## Segregation in $A+B\to0$: from two cells to the $t^{-d/4}$ law

### The model

Electrons ($A$) and holes ($B$) in a model amorphous semiconductor occupy a periodic lattice of $L^d$ cubic cells of side $\ell$. Both species have diffusion constant $D$ and hop to each neighbouring cell at the rate $w=D/\ell^2$. They recombine with coefficient $k>0$. Coulomb forces, traps and generation are absent by assumption. The densities $a_j,b_j\ge0$ are continuous variables obeying

$$\dot a_j=w\sum_{i}(a_i-a_j)-ka_jb_j,\qquad \dot b_j=w\sum_{i}(b_i-b_j)-ka_jb_j. \tag{1}$$

The sums run over the $2d$ neighbours of $j$; for $L=2$ each neighbour counts twice.

Randomness enters through the initial state, and $\langle\cdot\rangle$ averages over it. The cells start independent and identically distributed, with $\langle a_j\rangle=\langle b_j\rangle=n_0$. The difference $\phi_j=a_j-b_j$ is taken to be Gaussian with variance $2n_0/\ell^d$, the variance produced by two independent Poisson counts of mean $n_0\ell^d$.

Subtracting the equations (1) removes the reaction:

$$\dot\phi_j=w\sum_i(\phi_i-\phi_j). \tag{2}$$

The difference diffuses freely and stays Gaussian, with zero mean and variance $\sigma^2(t)$. Since $a+b=|\phi|+2\min(a,b)$, the mean density $n=\langle a_j\rangle=\langle b_j\rangle$ is

$$n=n_s+\langle\min(a_j,b_j)\rangle,\qquad n_s=\tfrac12\langle|\phi_j|\rangle=\frac{\sigma}{\sqrt{2\pi}}. \tag{3}$$

Thus $n_s$ is the density of a segregated state, in which no cell holds both species. At $t=0$, Eq. (3) requires $n_0\ell^d\ge1/\pi$, which we assume.

### Two cells

The smallest lattice with transport has $d=1$ and $L=2$. The sum $\phi_1+\phi_2$ is conserved, and $\phi_1-\phi_2$ decays at the rate $4w$. With $\tau=wt$,

$$\phi_1(t)=\tfrac12(1+e^{-4\tau})\,\phi_1(0)+\tfrac12(1-e^{-4\tau})\,\phi_2(0).$$

The variances of the two independent terms add, so

$$\sigma^2=\frac{2n_0}{\ell}P_2,\qquad P_2=\tfrac12(1+e^{-8\tau}).$$

Equation (3) then gives

$$n_s=\sqrt{\frac{n_0}{\pi V}}, \tag{4}$$

where the mixing volume $V=\ell/P_2$ grows from one cell to two. A volume $V$ initially contains an excess of one species of order $\sqrt{n_0V}$ particles, and Eq. (4) is the density of this excess. Mixing the two cells lowers $n_s$ by the factor $1/\sqrt2$.

### More cells

On a ring of $L$ cells, the Fourier mode $q=2\pi m/L$ of Eq. (2) decays at the rate $2w(1-\cos q)$. In $d$ dimensions the rates for the separate directions add. The initial modes are uncorrelated and have equal variance, so

$$\sigma^2=\frac{2n_0}{\ell^d}P_L^{\,d},\qquad P_L=\frac1L\sum_{m=0}^{L-1}e^{-4\tau[1-\cos(2\pi m/L)]}. \tag{5}$$

The two-cell formula (4) therefore holds unchanged with $V=(\ell/P_L)^d$. For finite $L$, $V$ saturates at $(L\ell)^d$ and $n_s$ reaches a plateau. Taking $L\to\infty$ first gives

$$P_\infty=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\,e^{-4\tau(1-\cos q)}=e^{-4\tau}I_0(4\tau),$$

with $I_0$ the modified Bessel function. For $\tau\gg1$, Laplace's method gives $P_\infty\simeq(8\pi\tau)^{-1/2}$. The cell size cancels from $V\simeq(8\pi Dt)^{d/2}$, leaving

$$\sigma^2\simeq2n_0(8\pi Dt)^{-d/2},\qquad n_s\simeq\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4}. \tag{6}$$

This agrees with the general continuum statement: white initial noise of strength $2n_0$, propagated by $G=(4\pi Dt)^{-d/2}e^{-r^2/4Dt}$, has variance $2n_0\int G^2\,d^dr=2n_0(8\pi Dt)^{-d/2}$.

### Why the species segregate

Translation invariance removes the hopping term from the average of Eq. (1). Using $ab\ge\min(a,b)^2$, the inequality $\langle X^2\rangle\ge\langle X\rangle^2$ and Eq. (3), we obtain

$$\dot n=-k\langle a_jb_j\rangle\le-k(n-n_s)^2.$$

By Eq. (5), $n_s$ does not increase. For $t>t_1$, the quantity $y=n(t)-n_s(t_1)$ therefore satisfies $\dot y\le-ky^2$ while it is positive. Integrating $d(1/y)/dt\ge k$ yields

$$n_s(t)\le n(t)\le n_s(t_1)+\frac{1}{k(t-t_1)}. \tag{7}$$

Letting $k\to\infty$ and then $t_1\to t$ shows that $n=n_s$ for instantaneous recombination, on each lattice and at each $t>0$. In this limit Eq. (4) solves the two-cell model exactly.

For finite $k$ on the infinite lattice, put $t_1=(1-\epsilon)t$ and divide Eq. (7) by $n_s(t)$. At long times the upper bound is $(1-\epsilon)^{-d/4}$ plus a term proportional to $t^{d/4-1}$, which vanishes for $d<4$. Since $\epsilon>0$ can be arbitrarily small,

$$\boxed{\,n(t)\simeq\sqrt{\frac{n_0}{\pi}}\,(8\pi Dt)^{-d/4}\qquad(d<4,\ t\to\infty).\,} \tag{8}$$

The mean-field replacement $\langle ab\rangle\to n^2$ gives instead $n_{\rm MF}=n_0/(1+kn_0t)\simeq1/(kt)$, a faster decay.

### Numbers

Take $d=3$ and the assumed model parameters $n_0$ = 10¹⁹ cm$^{-3}$, $\ell$ = 10 nm and $D$ = 0.01 cm$^2$/s. Then $1/w$ = 0.100 ns. The table lists the model's density in cm$^{-3}$ for instantaneous recombination.

| $\tau$ | $L=2$ | $L=16$ | $L=\infty$ | Eq. (8) |
|---|---|---|---|---|
| 0.1 | 1.10 × 10¹⁸ | 1.04 × 10¹⁸ | 1.04 × 10¹⁸ | 8.94 × 10¹⁷ |
| 1 | 6.31 × 10¹⁷ | 1.68 × 10¹⁷ | 1.68 × 10¹⁷ | 1.59 × 10¹⁷ |
| 10 | 6.31 × 10¹⁷ | 3.20 × 10¹⁶ | 2.84 × 10¹⁶ | 2.83 × 10¹⁶ |
| 100 | 6.31 × 10¹⁷ | 2.79 × 10¹⁶ | 5.03 × 10¹⁵ | 5.03 × 10¹⁵ |

The finite lattices level off at their plateaus. The infinite lattice exceeds the power law by 5.7% at $\tau$ = 1 and by 0.48% at $\tau$ = 10.

As a function of the reduced time $\tau=wt$, the figure shows the density $n=n_s$ for instantaneous recombination, with $d=3$, $n_0$ = 10¹⁹ cm$^{-3}$ and $\ell$ = 10 nm held fixed. The $L=2$ lattice, with two cells per side, levels off early at 6.31 × 10¹⁷ cm$^{-3}$, whereas the $L=16$ lattice follows the infinite one much longer before reaching its own plateau at 2.79 × 10¹⁶ cm$^{-3}$. Only the infinite lattice keeps decaying, and it merges with the $t^{-3/4}$ law of Eq. (8) for $\tau\gg1$.

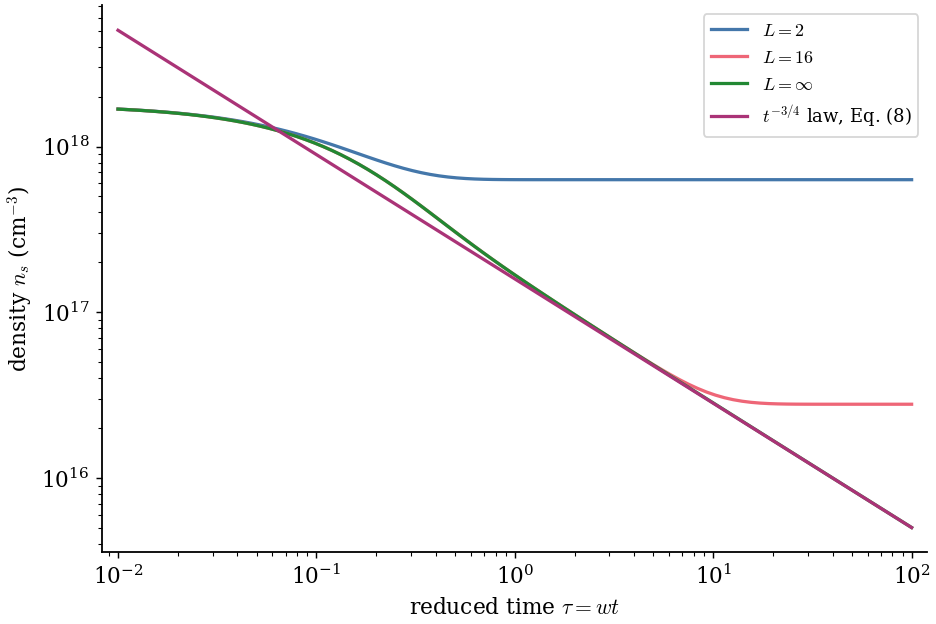

With an assumed finite coefficient $k$ = 10⁻⁸ cm$^3$/s, Eq. (8) crosses $1/(kt)$ at

$$t_\times=\frac{\pi^2(8\pi D)^3}{n_0^2k^4},$$

which is 157 ns. At $t$ = 1 ms, Eq. (7) with $t_1=2t/3$ confines the density of the infinite lattice between 8.94 × 10¹¹ and 1.51 × 10¹² cm$^{-3}$. The mean-field value is 1.00 × 10¹¹ cm$^{-3}$, so even the lower bound is 8.9 times as large.